# Optimal efficiency of Λ-ensemble memories

## Result

A uniform ensemble of Λ atoms with resonant intensity optical depth $2D$ holds a spin wave $S(z)$. Here $z\in[0,1]$ is the distance from the output face in units of the length of the medium, and $\int_0^1|S|^2dz=1$. Under the premises below, complete retrieval converts this wave into light with the efficiency

$$\eta_r=\int_0^1\!\!\int_0^1 S^*(z)\,k(z,y)\,S(y)\,dz\,dy,\qquad k(z,y)=\frac D2\,e^{-D(z+y)/2}\,I_0\!\left(D\sqrt{zy}\right),\tag{1}$$

whatever the shape of the control pulse and the detuning. $I_n$ and $J_n$ denote the modified and ordinary Bessel functions. The maximum of (1) is the largest eigenvalue $\eta_D$ of the kernel, and it obeys

$$e^{-j^2/(2D)}\le\eta_D<1,\qquad \lim_{D\to\infty}D\,(1-\eta_D)=\frac{j^2}{2},\tag{2}$$

where $j$ = 2.405 is the first zero of $J_0$. For large $D$, therefore, $\eta_D\simeq1-C/D$ with $C=j^2/2$ = 2.89. The best storage efficiency is also $\eta_D$, and the best efficiency of storage followed by backward retrieval is $\eta_D^2$.

## Premises and conventions

Each atom has two lower levels $|g\rangle$, $|s\rangle$ and an excited level $|e\rangle$. A weak signal drives $g$–$e$ and a classical control field drives $s$–$e$. The premises are:

- The atoms are at rest and uniformly distributed over a length $L$. The equations are linearized about the state with all atoms in $|g\rangle$.
- Both fields travel in the same direction in one transverse mode, and the control is undepleted. The rotating-wave and slowly-varying-envelope approximations are made.
- The fields are in two-photon resonance, with a common one-photon detuning $\Delta$ (atomic minus optical frequency).
- The optical coherence decays at the amplitude rate $\gamma$. The spin coherence does not decay during the pulses.
- The lower levels are degenerate, so the two fields have equal wave numbers and the spin wave carries no phase grating for either direction of propagation.

Let $x\in[0,1]$ be the distance from the entrance face in units of $L$, and let $t=\gamma\,(t_{\rm lab}-xL/c)$ be the retarded time. The detuning $\Delta$ and the control amplitude $\Omega(t)$, which is half the Rabi frequency, are measured in units of $\gamma$. The signal $E$, the optical polarization $P$ and the spin wave $S$ obey the linearized Maxwell–Bloch equations

$$\partial_xE=i\sqrt D\,P,\qquad \partial_tP=-(1+i\Delta)P+i\sqrt D\,E+i\Omega S,\qquad \partial_tS=i\Omega^*P.\tag{3}$$

The amplitudes are scaled so that $\int|E|^2dt$ is a photon number and $\int|S|^2dx$ a number of spin excitations. An efficiency is the number of excitations delivered divided by the number supplied. Retrieval starts with $P=0$ and has no incident signal. It is called *complete* if $\int(|P|^2+|S|^2)\,dx\to0$ as $t\to\infty$. The scalar product is $\langle a,b\rangle=\int_0^1a^*b\,dz$.

## Problem 1. Optical depth and loss

Show that the resonant intensity transmission without control is $e^{-2D}$, and that excitations are lost at the rate $2|P|^2$ per unit length.

**Solution.** For $\Omega=\Delta=0$ the stationary polarization is $P=i\sqrt D\,E$. Then $\partial_xE=-DE$, and $|E|^2$ falls by $e^{-2D}$ across the medium. Thus $D$ is half the intensity optical depth.

For general $\Omega$ and $\Delta$, multiply the three equations (3) by $E^*$, $P^*$ and $S^*$, add them, and take twice the real part. The coupling terms cancel in pairs:

$$\partial_t\left(|P|^2+|S|^2\right)+\partial_x|E|^2=-2|P|^2.$$

The left side is the continuity expression for the excitations, and the right side is their loss.

## Problem 2. The kernel

Let $K$ be an integral operator with a real symmetric kernel $k(z,y)$, and put $Q=\langle P,KP\rangle+\langle S,KS\rangle$. Find $k$ such that during any retrieval

$$\frac{dQ}{dt}=-|E_{\rm out}(t)|^2.\tag{4}$$

**Solution.** Use $z=1-x$. With no incident signal, the first of equations (3) gives $E(z)=i\sqrt D\int_z^1P\,dy$. The output flux is therefore $|E_{\rm out}|^2=D\,|\int_0^1P\,dy|^2$, and the atoms obey

$$\partial_tP=-(1+i\Delta)P-AP+i\Omega S,\qquad \partial_tS=i\Omega^*P,\qquad (AP)(z)=D\int_z^1P(y)\,dy.\tag{5}$$

Differentiate $Q$. The control contributes

$$\left[i\Omega\langle P,KS\rangle+i\Omega^*\langle S,KP\rangle\right]+\text{c.c.}=0,$$

because the bracket is $i$ times a real number. The detuning drops out for the same reason. What remains is

$$\frac{dQ}{dt}=-\left\langle P,\left[(1+A^\dagger)K+K(1+A)\right]P\right\rangle .$$

The output flux is the quadratic form of $P$ with the constant kernel $D$. Hence (4) holds if

$$2k(z,y)+D\int_0^zk(z',y)\,dz'+D\int_0^yk(z,y')\,dy'=D.\tag{6}$$

Neither $\Omega$ nor $\Delta$ appears here. Solve (6) on the whole quadrant $z,y\ge0$ by a double Laplace transform with variables $\alpha,\beta>0$. Each integration divides the transform $\hat k$ by its variable, so $(2+D/\alpha+D/\beta)\,\hat k=D/(\alpha\beta)$. It follows that

$$\hat k=\frac{D/2}{(\alpha+D/2)(\beta+D/2)-D^2/4}=\sum_{n=0}^\infty\frac{(D/2)^{2n+1}}{\left[(\alpha+D/2)(\beta+D/2)\right]^{n+1}}.$$

The inverse transform of $(\alpha+D/2)^{-n-1}$ is $z^ne^{-Dz/2}/n!$, which gives

$$k(z,y)=\sum_{n=0}^\infty a_n(z)\,a_n(y),\qquad a_n(z)=\left(\frac D2\right)^{n+1/2}\frac{z^n}{n!}\,e^{-Dz/2}.\tag{7}$$

With $I_0(w)=\sum_n(w/2)^{2n}/(n!)^2$, this is the kernel in (1).

## Problem 3. Independence of control and detuning

Show that complete retrieval has the efficiency (1), that incomplete retrieval cannot exceed it, and that any constant control $\Omega\ne0$ makes retrieval complete.

**Solution.** At the start $P=0$, so $Q(0)=\langle S,KS\rangle$ with $S$ the initial wave. Integration of (4) gives

$$\int_0^T|E_{\rm out}|^2dt=\langle S,KS\rangle-Q(T).\tag{8}$$

By (7), $\langle a,Ka\rangle=\sum_n|\langle a_n,a\rangle|^2\ge0$ for any function $a$. Hence $Q(T)\ge0$, and (1) bounds the emitted photon number at every time. The kernel is bounded, so $Q(T)\to0$ in complete retrieval. Equation (8) then becomes (1).

For constant $\Omega$, the pair $(P,S)$ in (5) evolves under a bounded, time-independent operator. Elimination of $S$ shows that $\lambda$ lies outside its spectrum whenever $W(\lambda)+\lambda A$ is invertible, where

$$W(\lambda)=\lambda^2+(1+i\Delta)\lambda+|\Omega|^2.\tag{9}$$

The Volterra operator $A$ has the spectrum $\{0\}$, so the spectrum of the evolution lies among the two roots of $W$. Their product $|\Omega|^2$ is positive, so their real parts have the same sign. These real parts add up to $-1$, so both are negative. Therefore $P$ and $S$ decay exponentially, and retrieval is complete.

## Problem 4. The best spin wave and the uniform one

Reduce the maximization of (1) to a matrix eigenvalue problem, with a bound on the truncation error. Find also the efficiency for $S=1$.

**Solution.** The kernel is continuous and symmetric, so $K$ is compact and self-adjoint. By the Rayleigh principle the maximum of (1) is its largest eigenvalue $\eta_D$, reached at a normalized eigenfunction $f$. Since $k>0$, replacing $f$ by $|f|$ cannot lower (1), and we take $f\ge0$.

Equation (7) reads $K=BB^\dagger$, where $B$ maps a sequence $c_n$ to $\sum_nc_na_n(z)$. The nonzero eigenvalues of $K$ are those of $M=B^\dagger B$, whose elements are

$$M_{mn}=\langle a_m,a_n\rangle=\frac{1}{2^{m+n+1}\,m!\,n!}\int_0^Dw^{m+n}e^{-w}\,dw.\tag{10}$$

If $c_n$ is the leading eigenvector of $M$, then $f\propto\sum_nc_na_n$. Keeping the indices $n<N$ removes from $K$ a positive operator, whose norm is at most its trace. The largest eigenvalue of the $N\times N$ block therefore lies below $\eta_D$ by at most $\mathrm{tr}\,K-\sum_{n<N}M_{nn}$. The derivative of $we^{-w}[I_0(w)+I_1(w)]$ is $e^{-w}I_0(w)$, so

$$\mathrm{tr}\,K=\int_0^1k(z,z)\,dz=\frac D2\,e^{-D}\left[I_0(D)+I_1(D)\right].$$

For the uniform wave, let $F(z)$ be the integral of $k$ over the square $[0,z]^2$. Setting $y=z$ in (6) gives $2k(z,z)+DF'(z)=D$. Integration from 0 to 1 yields

$$\eta_{\rm uni}=F(1)=1-e^{-D}\left[I_0(D)+I_1(D)\right].\tag{11}$$

## Problem 5. Large optical depth

Prove the bounds and the limit (2).

**Solution.** Regard $S$ as a radial function on the unit disc, with radius $|\mathbf r|=\sqrt z$. Insert $I_0(w)=(2\pi)^{-1}\int_0^{2\pi}e^{w\cos\theta}d\theta$ into the kernel and take $\theta$ as the angle between $\mathbf r$ and $\mathbf r'$. With $y=r'^2$ and $dy=2r'dr'$,

$$(KS)(\mathbf r)=\int_{|\mathbf r'|\le1}h(\mathbf r-\mathbf r')\,S(\mathbf r')\,d^2r',\qquad h(\mathbf r)=\frac{D}{2\pi}\,e^{-Dr^2/2}.\tag{12}$$

The Gaussian $h$ has unit integral and the Fourier transform $e^{-q^2/(2D)}$. Extend $S$ by zero outside the disc. By Plancherel's theorem, $\eta_r$ is the mean of $e^{-q^2/(2D)}$ over the normalized power spectrum of $S$. This mean is below 1 for every wave, including $f$, so $\eta_D<1$.

*Lower bound.* Take $S\propto J_0(jr)=J_0(j\sqrt z)$. This function vanishes on the rim and satisfies $-\nabla^2S=j^2S$ inside. The mean of $q^2$ is thus $\int|\nabla S|^2d^2r\big/\int|S|^2d^2r=j^2$. Jensen's inequality for the exponential gives $\eta_D\ge\eta_r\ge e^{-j^2/(2D)}$.

*Upper bound.* Fix $\delta>0$, put $\kappa=j/(1+\delta)$, and consider $\varphi=J_0(\kappa r)$ on the whole plane. It is a superposition of plane waves of wave number $\kappa$, so its convolution with $h$ over the plane is $e^{-\kappa^2/(2D)}\varphi$.

To obtain $K\varphi$, subtract the contribution from outside the disc. In the ring $1<r'<1+\delta$ we have $\varphi\ge0$, and beyond it $\varphi\ge-1$. Points beyond the ring are at least $\delta$ away from any point of the disc, so their Gaussian weight is at most $e^{-D\delta^2/2}$. On the disc $\varphi\ge J_0(\kappa)>0$, and therefore

$$K\varphi\le\mu\varphi,\qquad \mu=e^{-\kappa^2/(2D)}+\frac{e^{-D\delta^2/2}}{J_0(\kappa)}.\tag{13}$$

The scalar product with $f\ge0$ gives $\eta_D\langle f,\varphi\rangle=\langle f,K\varphi\rangle\le\mu\langle f,\varphi\rangle$, so $\eta_D\le\mu$.

*Limit.* The two bounds combine to

$$D(1-\mu)\le D(1-\eta_D)\le D\left(1-e^{-j^2/(2D)}\right).$$

As $D\to\infty$ at fixed $\delta$, the left side tends to $j^2/[2(1+\delta)^2]$ and the right side to $j^2/2$. Since $\delta$ is arbitrary, (2) follows. Because $e^{-w}>1-w$ for $w>0$, the expression $1-C/D$ lies below $\eta_D$ at every finite $D$.

The bounds and the limit (2) are seen most clearly in the loss $1-\eta_D$, computed from the matrix (10) and plotted against $D$ on logarithmic axes. It stays below $1-e^{-j^2/(2D)}$, which in turn stays below $C/D$, and the three curves draw together only gradually as $D$ grows. The loss of the uniform wave, from (11), is close to the optimum at small depth but falls more slowly, so the shape of the spin wave matters more in a deeper medium.

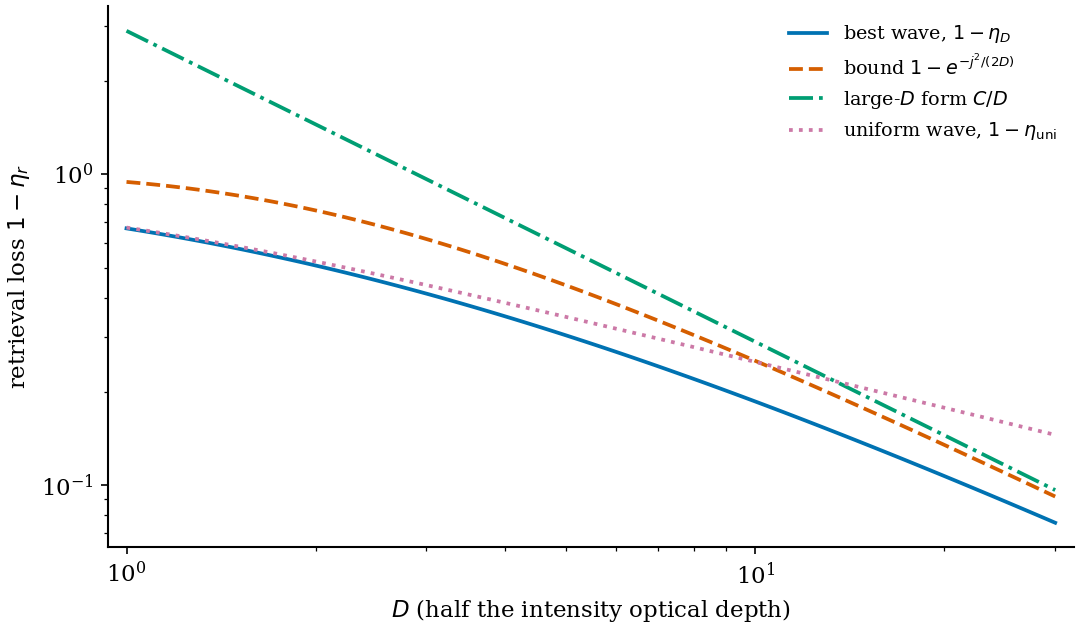

## Problem 6. Storage and backward retrieval

A signal $E_{\rm in}(t)$ with $\int|E_{\rm in}|^2dt=1$ enters an unexcited medium at $x=0$ during $t\le0$. The control is switched off at $t=0$, and any remaining polarization decays. The spin wave is later retrieved through the face $x=0$. Show that the best storage efficiency $\eta_s=\int|S(x,0)|^2dx$ is $\eta_D$ and that the best overall efficiency is $\eta_D^2$.

**Solution.** Introduce an auxiliary backward retrieval of a normalized wave $\sigma(x)$. Its output face is $x=0$, so (1) applies with $z=x$. Let it run in the time $t_b=-t\ge0$, with the same detuning and the control $\Omega^*(-t_b)$. Written as functions of $x$ and $t$, its amplitudes obey

$$\partial_xE_b=-i\sqrt D\,P_b,\qquad \partial_tP_b=(1+i\Delta)P_b-i\sqrt D\,E_b-i\Omega^*S_b,\qquad \partial_tS_b=-i\Omega P_b.$$

Combining these with (3) gives

$$\partial_t(PP_b+SS_b)=i\sqrt D\,(EP_b-PE_b)=-\partial_x(EE_b).$$

Integrate over $0\le x\le1$ and $t\le0$. The stored amplitudes $P$ and $S$ vanish as $t\to-\infty$. At $t=0$ we have $P_b=0$ and $S_b=\sigma$, and at $x=1$ we have $E_b=0$. The result is the reciprocity relation

$$\int_0^1S(x,0)\,\sigma(x)\,dx=\int_{-\infty}^0E_{\rm in}(t)\,E_b(0,t)\,dt.\tag{14}$$

By Problems 3 and 4, $\int|E_b(0,t)|^2dt\le\eta_D$. Choose $\sigma=S^*(x,0)/\sqrt{\eta_s}$. The left side of (14) is then $\sqrt{\eta_s}$, and the Cauchy–Schwarz inequality gives $\eta_s\le\eta_D$. The subsequent retrieval has an efficiency of at most $\eta_D$, so the overall efficiency is at most $\eta_D^2$.

To reach these bounds, choose $\sigma=f$ and a control that makes the auxiliary retrieval complete, such as a constant one. Send in the time-reversed output,

$$E_{\rm in}(t)=E_b^*(0,t)/\sqrt{\eta_D}.$$

Equation (14) now gives $\langle f,S\rangle=\sqrt{\eta_D}$. Since $\langle S,S\rangle\le\eta_D$, the stored wave has no component orthogonal to $f$, and $S=\sqrt{\eta_D}\,f(x)$. This is the best wave for retrieval through $x=0$, so the overall efficiency is $\eta_D^2$. By (2),

$$\eta_D^2\ge e^{-j^2/D},\qquad \lim_{D\to\infty}D\,(1-\eta_D^2)=j^2.\tag{15}$$

## Problem 7. A model of a Rb-87 vapor cell

Model a Rb-87 vapor cell by equations (3) with $D$ = 10, an intensity optical depth of 20. The three-level scheme, the atoms at rest and the degenerate lower levels are assumed, and the results are those of this model.

(a) Find the best retrieval and overall efficiencies. Compare them with the large-$D$ form, also at half and twice this depth.

(b) Retrieve a uniform wave with the constant controls $(\Omega,\Delta)$ = (2, 0) and (1, 5). Compute the efficiencies directly from (3).

(c) Between the pulses the spin wave is held for $\tau$ = 0.1 ms. During the hold its amplitude decays uniformly as $e^{-\tau/T_s}$, with an assumed $T_s$ = 1 ms. Find the best overall efficiency.

(d) Find a depth that guarantees a best overall efficiency of at least 0.9 without decay in the hold.

**Solution.** (a) Diagonalize (10) with $N=24$. The truncation bound of Problem 4 is largest in the last row of the table, where it is 2.1 × 10⁻⁹.

| $D$ | $\eta_D$ | $e^{-j^2/(2D)}$ | $1-C/D$ | $\eta_D^2$ |
|---|---|---|---|---|
| 5 | 0.697 | 0.561 | 0.422 | 0.486 |
| 10 | 0.814 | 0.749 | 0.711 | 0.663 |
| 20 | 0.893 | 0.865 | 0.855 | 0.798 |

The model cell retrieves at best the fraction 0.814 of a spin wave. Storage followed by backward retrieval returns at best 0.663 of the incident photons. At this depth the large-$D$ form gives the lower values 0.711 and, after squaring, 0.505.

(b) Take the Laplace transform of (3) in time, with variable $\lambda$, and mark transforms by a tilde. With the initial wave $S=1$ and with $W$ from (9), elimination of $\tilde S$ gives $W\tilde P=i\sqrt D\,\lambda\tilde E+i\Omega$. Hence

$$\partial_x\tilde E=-\frac{D\lambda}{W}\,\tilde E-\frac{\sqrt D\,\Omega}{W},\qquad \tilde E_{\rm out}=-\frac{\Omega}{\sqrt D\,\lambda}\left(1-e^{-D\lambda/W}\right).$$

The output decays exponentially by Problem 3, so Plancherel's theorem applies on the line $\lambda=-i\omega$:

$$\eta_r=\frac{|\Omega|^2}{2\pi D}\int_{-\infty}^{\infty}\left|1-e^{iD\omega/W(-i\omega)}\right|^2\frac{d\omega}{\omega^2}.$$

Numerical integration gives 0.7509 for the resonant control and 0.7509 for the detuned one. Both agree with the value 0.7509 from (11). Replacing the uniform wave by $f$ raises the efficiency by 0.063.

(c) Uniform decay multiplies the stored wave by a constant and leaves its shape unchanged. The best input is therefore the same, and the overall efficiency is $\eta_D^2\,e^{-2\tau/T_s}$ = 0.543.

(d) By (15), an overall efficiency $\eta_0$ is reached if $D\ge j^2/\ln(1/\eta_0)$. For $\eta_0$ = 0.9 this sufficient depth is $D$ = 54.9. At $D$ = 10, no choice of signal shape, control shape or detuning takes the model cell above 0.663.